# Diffusion-limited attack front in an elastomer seal

## Premises and conventions

A fluorine-containing gas touches the plane face $x=0$ of an elastomer that occupies $x>0$. Molecular fluorine dissolves at the face, diffuses inward and reacts with sites on the polymer. The aim is the depth $s(t)$ to which the sites have been consumed after a time $t$. The derivation rests on these premises.

1. **Geometry.** All quantities depend on $x$ and $t$. The face stays at $x=0$: the polymer neither swells, shrinks nor erodes.
2. **Transport.** Let $c(x,t)$ be the amount of dissolved, unreacted $\mathrm{F_2}$ per volume of polymer. In the reacted layer its flux in the direction of increasing $x$ is $J=-D\,\partial c/\partial x$, with a constant diffusion coefficient $D$.
3. **Surface.** From $t=0$ on, the concentration just inside the face has the constant value $C_s$.
4. **Capacity.** Complete reaction of the sites in a unit volume consumes the amount $N$ of $\mathrm{F_2}$. If the amount of sites per volume is $n_s$ and each site consumes $\nu$ molecules of $\mathrm{F_2}$, then $N=\nu n_s$. The capacity is initially uniform.
5. **Reaction.** The reaction is irreversible and instantaneous, so free fluorine and unreacted sites do not coexist. The reaction products influence neither $D$ nor $C_s$ nor $N$.
6. **Start.** At $t=0$ the polymer holds no dissolved fluorine and no site has reacted, so $s(0)=0$.

Premise 5 divides the polymer at a sharp front. For $0<x<s(t)$ all sites have reacted, and fluorine diffuses without further loss. For $x>s(t)$ all sites are intact, and $c=0$. At the front itself the concentration must vanish too, because a positive value there would bring free fluorine into contact with unreacted sites.

The ratio

$$\kappa=\frac{C_s}{N}$$

compares the fluorine that can be dissolved in a volume with the fluorine that its sites can bind. It is the single dimensionless parameter of the problem.

## The equations of the moving front

Conservation of dissolved fluorine in the reacted layer reads $\partial c/\partial t=-\partial J/\partial x$. With Fick's law and constant $D$ this becomes

$$\frac{\partial c}{\partial t}=D\,\frac{\partial^2 c}{\partial x^2},\qquad 0<x<s(t), \tag{1}$$

with the boundary conditions

$$c(0,t)=C_s,\qquad c(s(t),t)=0. \tag{2}$$

One more condition is needed, since $s(t)$ is unknown. It follows from the fluorine inventory. Per unit area, the polymer contains dissolved fluorine $\int_0^s c\,dx$ and has bound the amount $Ns$. Their sum grows at the rate at which fluorine enters through the face:

$$\frac{d}{dt}\int_0^{s(t)}c\,dx+N\frac{ds}{dt}=J(0,t). \tag{3}$$

Leibniz's rule for an integral with a moving limit gives

$$\frac{d}{dt}\int_0^{s}c\,dx=c(s,t)\frac{ds}{dt}+\int_0^s\frac{\partial c}{\partial t}\,dx .$$

The first term on the right vanishes by (2). The second is $-\int_0^s(\partial J/\partial x)\,dx=J(0,t)-J(s,t)$, where $J(s,t)$ is taken on the reacted side. Insertion into (3) cancels $J(0,t)$ and leaves

$$N\frac{ds}{dt}=-D\left.\frac{\partial c}{\partial x}\right|_{x=s(t)} . \tag{4}$$

The fluorine that arrives at the front is all spent on sites. No term in $C_s$ is added to $N$ on the left, because the concentration at the front is zero.

## Reduction to one variable

The data $D$, $C_s$ and $N$ contain no length and no time separately. The length that can be formed with $t$ is $\sqrt{Dt}$. This suggests a solution of the form

$$c(x,t)=C_s f(\eta),\qquad \eta=\frac{x}{2\sqrt{Dt}} . \tag{5}$$

The derivatives of $\eta$ are $\partial\eta/\partial t=-\eta/(2t)$ and $\partial\eta/\partial x=1/(2\sqrt{Dt})$. Therefore

$$\frac{\partial c}{\partial t}=-\frac{C_s\eta}{2t}f'(\eta),\qquad
D\frac{\partial^2c}{\partial x^2}=\frac{C_s}{4t}f''(\eta).$$

Equation (1) then requires

$$f''(\eta)=-2\eta f'(\eta). \tag{6}$$

This is a first-order equation for $f'$, with the solution $f'=A e^{-\eta^2}$. Define the error function by

$$\operatorname{erf}(\eta)=\frac{2}{\sqrt\pi}\int_0^\eta e^{-u^2}du .$$

A second integration with $f(0)=1$, the surface condition, gives

$$f(\eta)=1+\frac{\sqrt\pi}{2}A\operatorname{erf}(\eta).$$

The front is the place where $f=0$. The constant $A$ cannot be zero, since $f$ would then equal 1 throughout. Hence $f$ is strictly monotonic and has at most one zero. Call its position $\eta=\lambda$. It does not depend on time, so

$$s(t)=2\lambda\sqrt{Dt}. \tag{7}$$

The condition $f(\lambda)=0$ fixes $A=-2/[\sqrt\pi\operatorname{erf}(\lambda)]$, and the concentration profile is

$$c(x,t)=C_s\left[1-\frac{\operatorname{erf}\!\big(x/(2\sqrt{Dt})\big)}{\operatorname{erf}(\lambda)}\right],\qquad 0\le x\le s(t). \tag{8}$$

## The equation for the front coefficient

The front condition (4) determines $\lambda$. From (7), its left side is

$$N\frac{ds}{dt}=N\lambda\sqrt{\frac Dt}.$$

Differentiating (8) and setting $x=s(t)$ gives the right side:

$$-D\left.\frac{\partial c}{\partial x}\right|_{s}
=D\,\frac{C_s}{\operatorname{erf}(\lambda)}\,\frac{2}{\sqrt\pi}\,e^{-\lambda^2}\,\frac{1}{2\sqrt{Dt}}
=C_s\sqrt{\frac{D}{\pi t}}\;\frac{e^{-\lambda^2}}{\operatorname{erf}(\lambda)} .$$

Both sides vary as $t^{-1/2}$, so the time cancels. This confirms that the form (5) is compatible with the moving boundary. What remains is

$$\boxed{\;\sqrt\pi\,\lambda\,e^{\lambda^2}\operatorname{erf}(\lambda)=\frac{C_s}{N}=\kappa,\qquad s(t)=2\lambda\sqrt{Dt}\;} \tag{9}$$

Denote the left side of the first equation by $G(\lambda)$. For $\lambda>0$ it is a product of positive, increasing functions. It tends to zero as $\lambda\to0$ and grows without bound as $\lambda\to\infty$. Every positive $\kappa$ therefore belongs to exactly one positive $\lambda$, and a larger $\kappa$ gives a larger $\lambda$.

Equations (7) to (9) satisfy the diffusion equation, both boundary conditions, the front condition and the initial condition. They solve the stated problem for any positive ratio $\kappa$, small or large. Since the polymer ahead of the front contains no fluorine, its extent does not enter. The same solution therefore holds for a slab of finite thickness until the front reaches the far side.

## Fluorine uptake

The flux through the face follows from (8) at $x=0$:

$$J(0,t)=\frac{C_s}{\operatorname{erf}(\lambda)}\sqrt{\frac{D}{\pi t}} .$$

Its singularity at $t=0$ is integrable. The total uptake per area is

$$M(t)=\int_0^tJ(0,t')\,dt'=\frac{2C_s}{\operatorname{erf}(\lambda)}\sqrt{\frac{Dt}{\pi}} . \tag{10}$$

The bound part is $Ns=2N\lambda\sqrt{Dt}$. Eliminating $N$ with (9), $N=C_s/G(\lambda)$, gives

$$Ns=\frac{2C_s e^{-\lambda^2}}{\operatorname{erf}(\lambda)}\sqrt{\frac{Dt}{\pi}},
\qquad\text{so}\qquad \frac{Ns}{M}=e^{-\lambda^2}. \tag{11}$$

The fraction $1-e^{-\lambda^2}$ of the fluorine taken up is still dissolved. Both fractions are constant in time. Direct integration of the profile gives the same dissolved amount:

$$\int_0^s c\,dx=2C_s\sqrt{Dt}\int_0^\lambda\left[1-\frac{\operatorname{erf}(u)}{\operatorname{erf}(\lambda)}\right]du
=2C_s\sqrt{\frac{Dt}{\pi}}\;\frac{1-e^{-\lambda^2}}{\operatorname{erf}(\lambda)} .$$

The last step uses $\int_0^\lambda\operatorname{erf}(u)\,du=\lambda\operatorname{erf}(\lambda)+(e^{-\lambda^2}-1)/\sqrt\pi$, which results from integration by parts.

## A moment identity and bounds on the depth

The limit of small $\kappa$ can be obtained together with a bound on its error. Multiply (1) by $x$ and integrate over the reacted layer. Because $c(s,t)=0$, Leibniz's rule produces no boundary term, and

$$\frac{d}{dt}\int_0^s x\,c\,dx=D\int_0^s x\frac{\partial^2c}{\partial x^2}dx .$$

Integration by parts turns the right side into

$$D\,s\left.\frac{\partial c}{\partial x}\right|_{s}-D\big[c(s,t)-c(0,t)\big]
=-Ns\frac{ds}{dt}+DC_s ,$$

where (4) and (2) were used. Since $s\,ds/dt=\tfrac12\,d(s^2)/dt$, integration from the start, where both $s$ and the moment vanish, gives

$$\frac{N s^2}{2}+\int_0^s x\,c\,dx=DC_st . \tag{12}$$

Define the reference depth

$$s_0(t)=\sqrt{\frac{2DC_st}{N}} . \tag{13}$$

**Upper bound.** The concentration is positive inside the layer, so the integral in (12) is positive. Hence $Ns^2/2<DC_st$, which means $s<s_0$.

**Lower bound.** By (6), $f''=-2\eta f'$. Since $A<0$, the slope $f'$ is negative, and $f''>0$ for $\eta>0$. The profile is convex and lies below the straight line that joins its end values:

$$c(x,t)<C_s\left(1-\frac xs\right),\qquad 0<x<s .$$

Consequently

$$\int_0^s x\,c\,dx<C_s\int_0^s x\left(1-\frac xs\right)dx=\frac{C_ss^2}{6} .$$

With (12) this yields

$$DC_st<\frac{Ns^2}{2}\left(1+\frac{\kappa}{3}\right).$$

Both bounds together are

$$\frac{s_0}{\sqrt{1+\kappa/3}}<s<s_0 . \tag{14}$$

As $\kappa\to0$ the two bounds meet, and

$$s(t)\to\sqrt{\frac{2DC_st}{N}}\qquad(C_s\ll N), \tag{15}$$

in the sense that $s/s_0\to1$. From $\sqrt{1+\kappa/3}<1+\kappa/6$, the relative excess of the simple depth satisfies

$$0<\frac{s_0}{s}-1<\frac{\kappa}{6} . \tag{16}$$

The origin of (15) is visible in (12). If the moment of the dissolved fluorine is dropped, $Ns^2/2=DC_st$ remains. The same law follows from a straight concentration profile: its flux $DC_s/s$ in (4) gives $Ns\,ds/dt=DC_s$.

The first correction follows from the series of (9). The expansions $\operatorname{erf}(\lambda)=(2/\sqrt\pi)(\lambda-\lambda^3/3+\cdots)$ and $e^{\lambda^2}=1+\lambda^2+\cdots$ give

$$\kappa=2\lambda^2+\frac43\lambda^4+O(\lambda^6),\qquad
\lambda^2=\frac\kappa2-\frac{\kappa^2}{6}+O(\kappa^3).$$

Because $s/s_0=\lambda\sqrt{2/\kappa}$,

$$\frac{s}{s_0}=1-\frac\kappa6+O(\kappa^2). \tag{17}$$

The coefficient $1/6$ in the bound (16) is thus the leading coefficient of the actual difference.

The exact depth ratio $s/s_0$ falls steadily below 1 as $\kappa$ increases. It is plotted against $\kappa$, the only parameter on which it depends, together with the two bounds of (14). All three curves merge at small $\kappa$, while at large $\kappa$ the exact ratio runs clearly above the lower bound and far below the upper one.

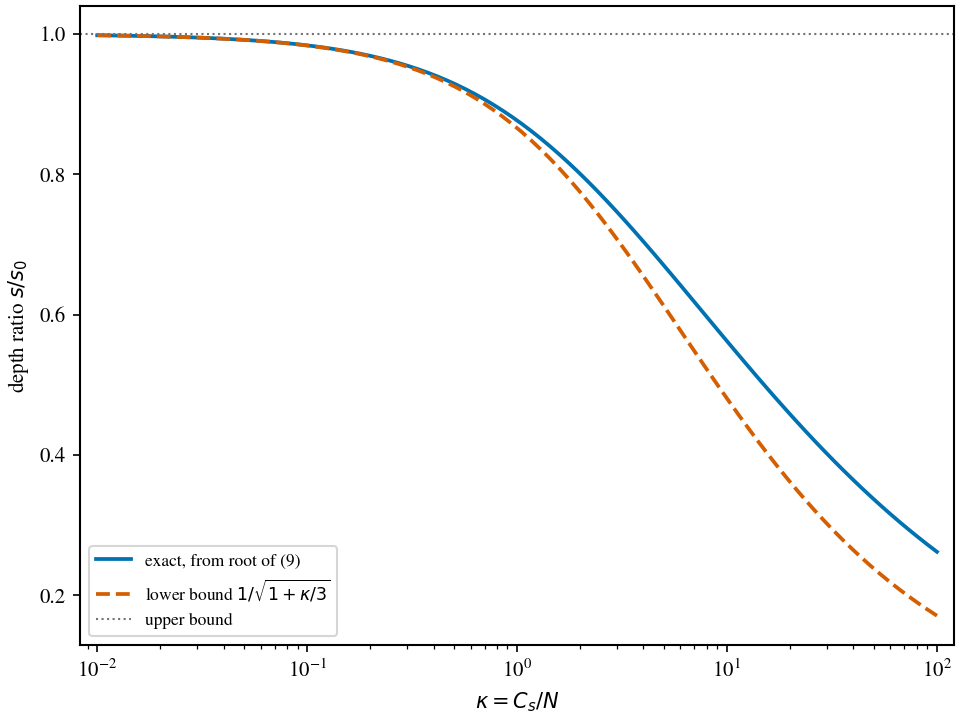

The following values come from the numerical root of (9). The chosen ratios span small and large storage of dissolved fluorine.

| $\kappa=C_s/N$ | $\lambda$ | $s/s_0$ | lower bound $1/\sqrt{1+\kappa/3}$ |
|---|---|---|---|
| 0.1 | 0.2200 | 0.9839 | 0.9837 |
| 1 | 0.6201 | 0.8769 | 0.8660 |
| 10 | 1.257 | 0.5621 | 0.4804 |

## Dependence on time and surface concentration

At fixed $\kappa$ and $D$, equation (7) makes the depth proportional to $\sqrt t$. Twice the depth takes four times the exposure. The front speed is $ds/dt=s/(2t)$ and falls as the reacted layer thickens.

The dependence on $C_s$ at fixed $N$, $D$ and $t$ is contained in $\lambda$. Taking the logarithm of (9) and differentiating gives

$$\frac{d\ln\kappa}{d\ln\lambda}=1+2\lambda^2+\frac{2\lambda e^{-\lambda^2}}{\sqrt\pi\operatorname{erf}(\lambda)}
=1+2\lambda^2+\frac{2\lambda^2}{\kappa} .$$

The last form uses (9) once more. Since $s\propto\lambda$,

$$\frac{d\ln s}{d\ln C_s}=\left[1+2\lambda^2\left(1+\frac1\kappa\right)\right]^{-1}. \tag{18}$$

The bounds (14), written with $2\lambda^2=\kappa s^2/s_0^2$, give $2\lambda^2>\kappa/(1+\kappa/3)$. Therefore

$$2\lambda^2\left(1+\frac1\kappa\right)>\frac{1+\kappa}{1+\kappa/3}>1 ,$$

and the exponent in (18) is smaller than $1/2$. It tends to $1/2$ as $\kappa\to0$, because $2\lambda^2/\kappa\to1$. Doubling the surface concentration increases the depth by a factor below $\sqrt2$, and this factor approaches $\sqrt2$ in the limit (15).

## Numerical illustration: fluorine entering a fluoroelastomer O-ring

Consider a model FKM O-ring in a fluorine supply line at 100 °C, exposed to an $\mathrm{F_2}$ partial pressure of 20000 Pa for 30 days. The exposed region is represented by a plane slab of thickness 5 mm, with one face in contact with the gas. The gas is treated as ideal.

The surface concentration is written as $C_s=K\,p/(RT)$, where $K$ is the equilibrium ratio of the dissolved concentration to the gas concentration. The model uses these assumed parameters:

- partition ratio $K=$ 0.5;
- diffusion coefficient in the reacted layer $D=$ 5 × 10⁻¹¹ m²/s;
- reactive C–H sites $n_s=$ 2 × 10⁴ mol/m³.

Each site is taken to react as $\mathrm{R{-}H+F_2\to R{-}F+HF}$, so $\nu=1$ and $N=n_s$.

**Surface concentration and ratio.** With $T=$ 373.15 K,

$$C_s=\frac{Kp}{RT}= 3.22\ \mathrm{mol/m^3},\qquad
\kappa=\frac{C_s}{N}= 1.61 × 10⁻⁴ .$$

**Front coefficient.** The root of (9) is $\lambda=$ 0.00898.

**Depth.** The exposure lasts $t=$ 2.59 × 10⁶ s. Equation (7) gives

$$s=2\lambda\sqrt{Dt}= 0.204\ \mathrm{mm}.$$

This is less than the slab thickness, so the front has not reached the far side and the solution applies to the slab. The simple law (15) gives $s_0=$ 0.204 mm. Its relative excess over $s$ is 2.7 × 10⁻⁵, within the bound $\kappa/6$ up to the numerical precision of the root.

**Uptake.** Equation (11) gives the total fluorine taken up per exposed area as

$$M=Ns\,e^{\lambda^2}= 4.09\ \mathrm{mol/m^2}.$$

These depths and amounts are results of the model with its assumed $K$, $D$ and $n_s$. For this model seal, the reacted layer after the stated exposure is 0.204 mm deep.